\section*{Appendix: Petite list and skeleton Fock matrix of SF$_6$}

\subsection*{Problem}

A model of SF$_6$ has the point group $O_h$, of order $h=48$, with sulfur at the origin and six fluorine atoms on the Cartesian axes at an assumed distance $b=1.6$~\AA. Let $\gamma(\mathbf r)=(2\alpha/\pi)^{3/4}e^{-\alpha r^2}$, with an assumed exponent $\alpha=2$~\AA$^{-2}$. Each fluorine carries one $s$ shell, the function $\gamma$ centred on it. Sulfur carries a shell $D$ of five orthonormal functions $d_a=q_a(2\sqrt\alpha\,\mathbf r)\,\gamma(\mathbf r)$, with
\begin{equation}
q_a=\frac{2z^2-x^2-y^2}{2\sqrt3},\quad \frac{x^2-y^2}{2},\quad xy,\quad xz,\quad yz .
\end{equation}
The density matrix $P$ is assumed diagonal, with $p=2$ on each $s$ function and zero on $D$. The two-electron part of the closed-shell Fock matrix is
\begin{equation}\label{eq:fock}
F_{\mu\nu}=\sum_{\lambda\sigma}P_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\right],
\end{equation}
where $(\mu\nu|\lambda\sigma)$ is the Coulomb energy between the distributions $e\chi_\mu\chi_\nu$ and $e\chi_\lambda\chi_\sigma$ of the real basis functions $\chi$.

(a) Express $F$ through one shell quartet per orbit of the group. (b) Count these quartets, also for $M$ shells per atom. (c) Evaluate the $d$ block of $F$.

\subsection*{Solution}

\paragraph{(a) Symmetrisation.}
Define $R\chi_\nu=\sum_\mu\chi_\mu T_{\mu\nu}(R)$. Each operation $R$ maps an orthonormal shell onto another such shell or itself, so $T(R)$ is orthogonal. The derivation requires a real $P=P^{\mathsf T}$ that is totally symmetric, $T^{\mathsf T}PT=P$ for every $R$. The given density satisfies this because the operations permute the $s$ functions.

A quartet $Q=(IJ|KL)$ comprises the block of integrals with $\mu\in I$, $\nu\in J$, $\lambda\in K$, $\sigma\in L$ and its images under the eight index permutations that preserve an integral. Let $w_Q$ of these blocks be distinct. Summing over all eight counts each block $8/w_Q$ times, so $Q$ contributes $F^Q=\frac12(A^Q+A^{Q\mathsf T})$ to Eq.~\eqref{eq:fock}, with
\begin{equation}\label{eq:update}
\begin{split}
A^Q=\frac{w_Q}{8}\sum_{\mu\nu\lambda\sigma}(\mu\nu|\lambda\sigma)\bigl[&4P_{\lambda\sigma}E_{\mu\nu}+4P_{\mu\nu}E_{\lambda\sigma}-P_{\nu\sigma}E_{\mu\lambda}\\
&-P_{\mu\sigma}E_{\nu\lambda}-P_{\nu\lambda}E_{\mu\sigma}-P_{\mu\lambda}E_{\nu\sigma}\bigr].
\end{split}
\end{equation}
The sum covers one block, and the matrix $E_{\mu\nu}$ has a single unit entry at position $\mu\nu$.

The Coulomb interaction is invariant, so the integrals of $RQ$ are those of $Q$ transformed by $T(R)$ on all four indices. Contraction with the invariant $P$ removes two factors:
\begin{equation}
F^{RQ}=T(R)\,F^Q\,T(R)^{\mathsf T}.
\end{equation}
If the orbit of $Q$ has $n_Q$ members, $RQ$ reaches each $h/n_Q$ times as $R$ runs through the group. The orbit therefore contributes $(n_Q/h)\sum_RF^{RQ}$. The petite list $\mathcal P$ holds one quartet from each orbit. Summing over it and replacing $R$ by $R^{-1}$ gives $F$ in terms of the skeleton matrix $F'$:
\begin{equation}\label{eq:sym}
F=\frac1{2h}\sum_RT(R)^{\mathsf T}\bigl(F'+F'^{\mathsf T}\bigr)T(R),\qquad F'=\sum_{Q\in\mathcal P}n_QA^Q .
\end{equation}

\paragraph{(b) Length of the list.}
Let $f_k$ count the shells that $R^k$ leaves in place. An unordered pair is fixed if its members are both fixed or are exchanged, which gives $\frac12f_1(f_1+1)+\frac12(f_2-f_1)=\frac12(f_1^2+f_2)$ pairs. A quartet is an unordered pair of pairs. Applying the rule twice gives the number $X$ of fixed quartets, and Burnside's lemma gives the number of orbits:
\begin{equation}
X(R)=\frac{f_1^4+2f_1^2f_2+3f_2^2+2f_4}{8},\qquad |\mathcal P|=\frac1h\sum_RX(R).
\end{equation}
For the seven shells the counts are:
\begin{center}
\begin{tabular}{lcccr}
\hline
Operations & $f_1$ & $f_2$ & $f_4$ & $X$\\
\hline
$E$ & 7 & 7 & 7 & 406\\
$8C_3$, $8S_6$ & 1 & 1 & 1 & 1\\
$6C_2'$, $i$ & 1 & 7 & 7 & 22\\
$6C_4$ & 3 & 3 & 7 & 22\\
$3C_2$, $6\sigma_d$ & 3 & 7 & 7 & 46\\
$6S_4$ & 1 & 3 & 7 & 6\\
$3\sigma_h$ & 5 & 7 & 7 & 142\\
\hline
\end{tabular}
\end{center}
The 406 quartets form 33 orbits, a reduction by a factor of 12.3. With $M$ shells per atom, the same set on every fluorine, each $f_k$ is multiplied by $M$. The quartic term dominates as $M\to\infty$:
\begin{equation}
\frac{X(E)}{|\mathcal P|}\longrightarrow\frac{h}{1+\sum_{R\ne E}\phi_R^4}=20.9,
\end{equation}
where $\phi_R$ is the fraction of shells fixed by $R$. This factor approaches $h$ when all $\phi_R$ with $R\ne E$ tend to zero. In SF$_6$ it stays below $h$, since every atom lies on symmetry elements.

\paragraph{(c) The $d$ block.}
Take the $s$ function on the positive $z$ axis. For the given $P$, two orbits reach the $d$ block: $(DD|ss)$ with $n_Q=6$, $w_Q=2$, and $(Ds|Ds)$ with $n_Q=6$, $w_Q=4$. Axial symmetry makes both blocks diagonal, with entries $J_m=(d_ad_a|ss)$ and $K_m=(d_as|d_as)$ that depend on the magnitude $m=0,2,2,1,1$ of the axial angular momentum quantum number of $d_a$. Equations~\eqref{eq:update} and \eqref{eq:sym} give
\begin{equation}
F'_{DD}=6p\,\mathrm{diag}(g_0,g_2,g_2,g_1,g_1),\qquad g_m=J_m-\tfrac12K_m .
\end{equation}

Put $\boldsymbol\xi=2\sqrt\alpha\,\mathbf r$ and $\beta=\alpha b^2=5.12$. Insert $1/\xi_{12}=(2/\sqrt\pi)\int_0^\infty e^{-u^2\xi_{12}^2}\,du$, substitute $t^2=4u^2/(1+4u^2)$ and complete the squares. In $J_m$, $\boldsymbol\xi_1$ then has a Gaussian weight with mean $\sqrt\beta\,t^2\mathbf e_z$ and variance $1-t^2/2$ per component. In $K_m$, both electrons have mean $\sqrt\beta\,\mathbf e_z$, with mutual covariance $t^2/2$. For mean $\sqrt c\,\mathbf e_z$ and (co)variance $v$, the product of the two harmonic polynomials $q_a$ averages to
\begin{equation}
W_0=v^2+\tfrac43vc+\tfrac13c^2,\qquad W_1=v^2+vc,\qquad W_2=v^2 .
\end{equation}
Hence, writing $W_m(v,c)$,
\begin{equation}
\begin{split}
J_m&=\varepsilon\int_0^1e^{-\beta t^2}\,W_m\!\left(1-\tfrac12t^2,\beta t^4\right)dt,\\
K_m&=\varepsilon\,e^{-\beta}\int_0^1W_m\!\left(\tfrac12t^2,\beta\right)dt,
\end{split}
\end{equation}
with $\varepsilon=2\sqrt{\alpha/\pi}\;e^2/(4\pi\epsilon_0)=22.98$~eV. The values are:
\begin{center}
\begin{tabular}{cccc}
\hline
$m$ & $J_m$ (eV) & $K_m$ (eV) & $6pg_m$ (eV)\\
\hline
0 & 9.9683 & 1.3630 & 111.442\\
1 & 9.1454 & 0.1240 & 109.001\\
2 & 8.1831 & 0.0069 & 98.156\\
\hline
\end{tabular}
\end{center}

The first two $d$ functions span $e_g$ and the other three span $t_{2g}$. By Schur's lemma, the group average in Eq.~\eqref{eq:sym} replaces each of these two blocks by a multiple of the unit matrix with the same trace. The $d$ block of the model is therefore diagonal, with
\begin{equation}
\begin{split}
F(e_g)&=3p\,(g_0+g_2)=104.799\ \mathrm{eV},\\
F(t_{2g})&=2p\,(2g_1+g_2)=105.386\ \mathrm{eV}.
\end{split}
\end{equation}
Since $3W_0-4W_1+W_2=c^2$, the two-electron contribution to the splitting is
\begin{equation}
F(e_g)-F(t_{2g})=p\,\varepsilon\beta^2\left[\int_0^1t^8e^{-\beta t^2}dt-\tfrac12e^{-\beta}\right]=-0.587\ \mathrm{eV}.
\end{equation}

The splitting $F(e_g)-F(t_{2g})$ is plotted against the S–F distance $b$ at fixed $\alpha=2$~\AA$^{-2}$ and $p=2$, together with its positive Coulomb part (the integral) and its negative exchange part (the term in $e^{-\beta}$). Exchange dominates at short distances but decays faster, so the splitting changes sign and $F(e_g)$ lies above $F(t_{2g})$ at large $b$. The assumed $b=1.6$~\AA\ lies just below the crossing, where the two parts nearly cancel.

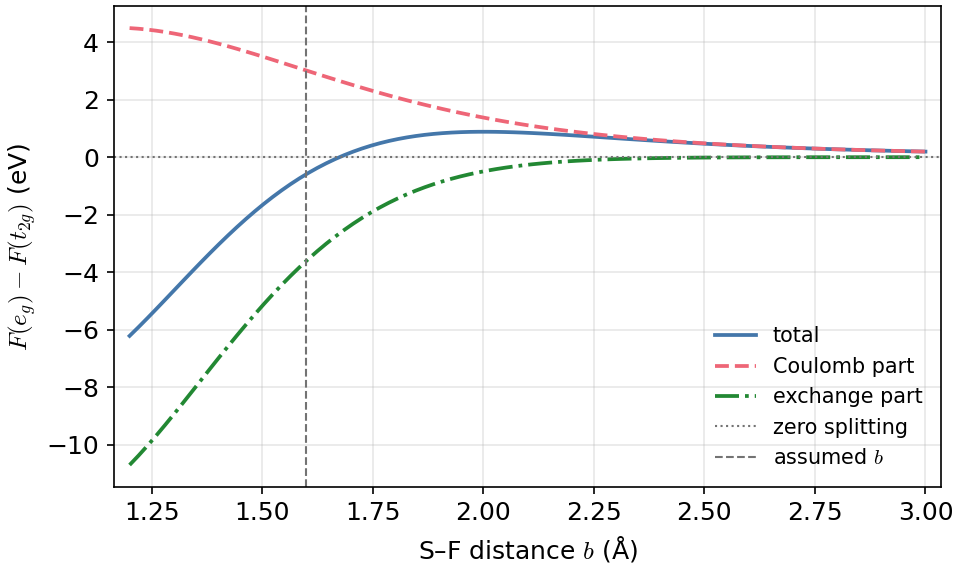

